## Deleting the lowest levels of a box: limits and scaling

A particle of constant mass $m$ moves in $0<x<L$, with wave functions vanishing at both walls. The quantities $\hbar$, $m$ and $L$ form one energy scale,

$$\varepsilon=\frac{\pi^2\hbar^2}{2mL^2}.$$

With $y=\pi x/L$ and energies in units of $\varepsilon$, the box Hamiltonian is $h_0=-d^2/dy^2$, with levels $n^2$, $n=1,2,\dots$

### Spectrum and scaling

For integer $N\ge0$ put $s=N+1$, $g=N(N+1)$, $h_N=h_0+g/\sin^2y$ and $A=d/dy-s\cot y$. Then

$$A^\dagger A=h_N-s^2,\qquad AA^\dagger=h_{N+1}-s^2 .$$

The operator $A$ annihilates the nodeless ground state $\sin^s y$ of $h_N$ and maps each higher eigenfunction to one of $h_{N+1}$ with the same energy. Its adjoint maps back, and the null function $\sin^{-s}y$ of $A^\dagger$ is not normalisable, so no level is added. By induction, $N$ deletions give

$$V_N=\frac{g\varepsilon}{\sin^2(\pi x/L)},\qquad E_n=n^2\varepsilon\quad(n\ge s),\qquad \psi_s\propto\sin^{s}\frac{\pi x}{L}.$$

At fixed $N$, energies scale as $1/(mL^2)$ and lengths as $L$.

### Walls, centre and high levels

Take $N\ge1$ and $u=y-\pi/2$. Expanding the sine gives

$$V_N=\frac{g\hbar^2}{2mx^2}+\frac{g\varepsilon}{3}+\dots\quad(y\ll1),$$

$$V_N=g\varepsilon\left(1+u^2+\tfrac23u^4+\dots\right)\quad(|u|\ll1).$$

The leading wall term is independent of $L$, and the centre is harmonic. The classically allowed region, $V_N<E_n$, has width

$$w_n=\frac{2L}{\pi}\arccos\frac{\sqrt g}{n}.$$

For $n\gg\sqrt g$ it fills the box: $w_n/L=1-2\sqrt g/(\pi n)+O(n^{-3})$. We define the crossover by $w_n=L/2$, which gives $n_c=\sqrt{2g}$.

### Many deletions

Level $n=s+j$ lies $2sj\,(1+j/2s)\,\varepsilon$ above the ground state. The ladder is therefore evenly spaced to leading order for $j\ll2s$ and quadratic for $j\gg2s$.

For $s\gg1$ the ground-state density is proportional to

$$\cos^{2s}u=e^{-su^2}\left(1-\frac{su^4}{6}+\dots\right).$$

Gaussian moments give $\langle u^2\rangle=1/(2s)-1/(4s^2)+\dots$, so the standard deviation of position is

$$\sigma=\frac{L}{\pi\sqrt{2s}}\left(1-\frac{1}{4s}+\dots\right).$$

### Thickness and temperature

The one-particle Boltzmann sum for the confined motion is $Z=\sum_{n\ge s}e^{-tn^2}$. Mass, thickness and temperature $T$ enter through

$$t=\frac{\varepsilon}{k_BT}=\left(\frac{L_T}{L}\right)^2,\qquad L_T=\frac{\pi\hbar}{\sqrt{2mk_BT}}.$$

For $L\ll L_1=\sqrt{2N+3}\,L_T$ the first gap, $(2N+3)\varepsilon$, far exceeds $k_BT$, and

$$Z=e^{-s^2t}\left[1+e^{-(2N+3)t}+\dots\right].$$

For $L\gg L_2=sL_T$, that is $s^2t\ll1$, Poisson summation gives the full box sum as $\tfrac12\sqrt{\pi/t}-\tfrac12$, up to terms exponentially small in $1/t$. Subtracting the $N$ deleted terms, expanded in $t$, leaves

$$Z=\frac12\sqrt{\frac\pi t}-N-\frac12+\frac{g(2N+1)}{6}\,t+O(t^2).$$

The leading term is independent of $N$; each deletion lowers the constant term by one.

### A model silicon film

Take infinite walls, an assumed longitudinal mass of $0.92\,m_e$ normal to the film, $L=5$ nm, the imposed potential $V_N$ with $N=2$, and $T=300$ K.

| Model quantity | Value |
|---|---|
| Scale $\varepsilon$ | 16.3 meV |
| Potential minimum $6\varepsilon$ | 98.1 meV |
| Ground level $E_3$ | 147 meV |
| Gap $E_4-E_3$ | 114 meV |
| Allowed width $w_3$ | 1.96 nm |
| $\sigma$, by quadrature | 0.600 nm |
| $\sigma$, two-term expansion | 0.596 nm |
| Crossover $L_1$ | 10.5 nm |
| Crossover $L_2$ | 11.9 nm |

Since $n_c=3.46$, the ground level lies below the spatial crossover and every excited level above it. The film has $L<L_1$, and the ground level carries a fraction 0.988 of the Boltzmann weight.

The thickness $L$ is varied in the figure, which compares the full sum $Z$ with its two limiting forms at fixed $N=2$, $T=300$ K and $m=0.92\,m_e$. The two lowest levels account for $Z$ well below $L_1=10.5$ nm, and the expansion through order $t$ does so well above $L_2=11.9$ nm. Between $L_1$ and $L_2$ the full sum lies between the two forms, above the first and below the second.

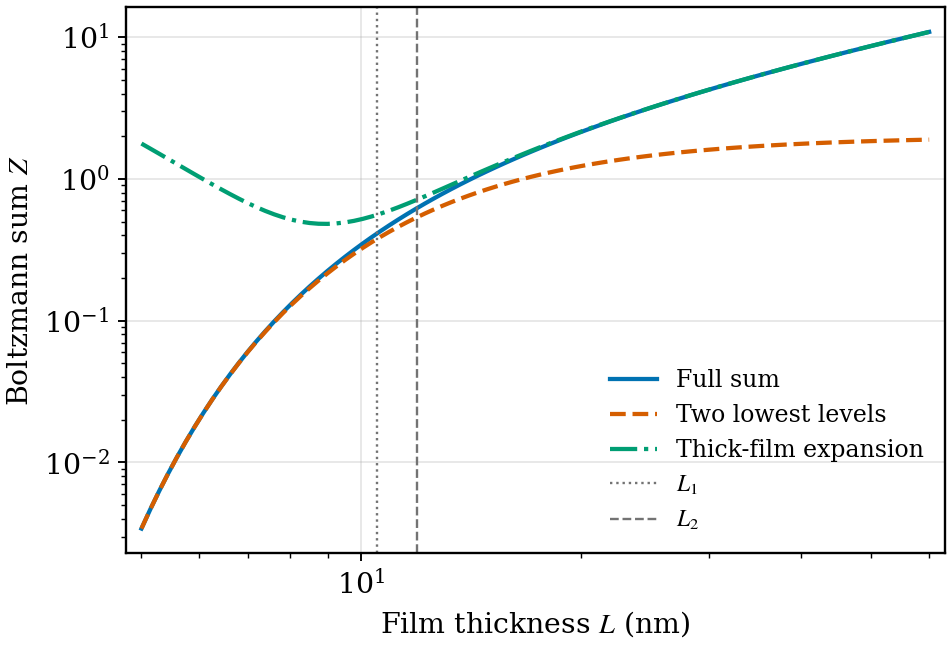

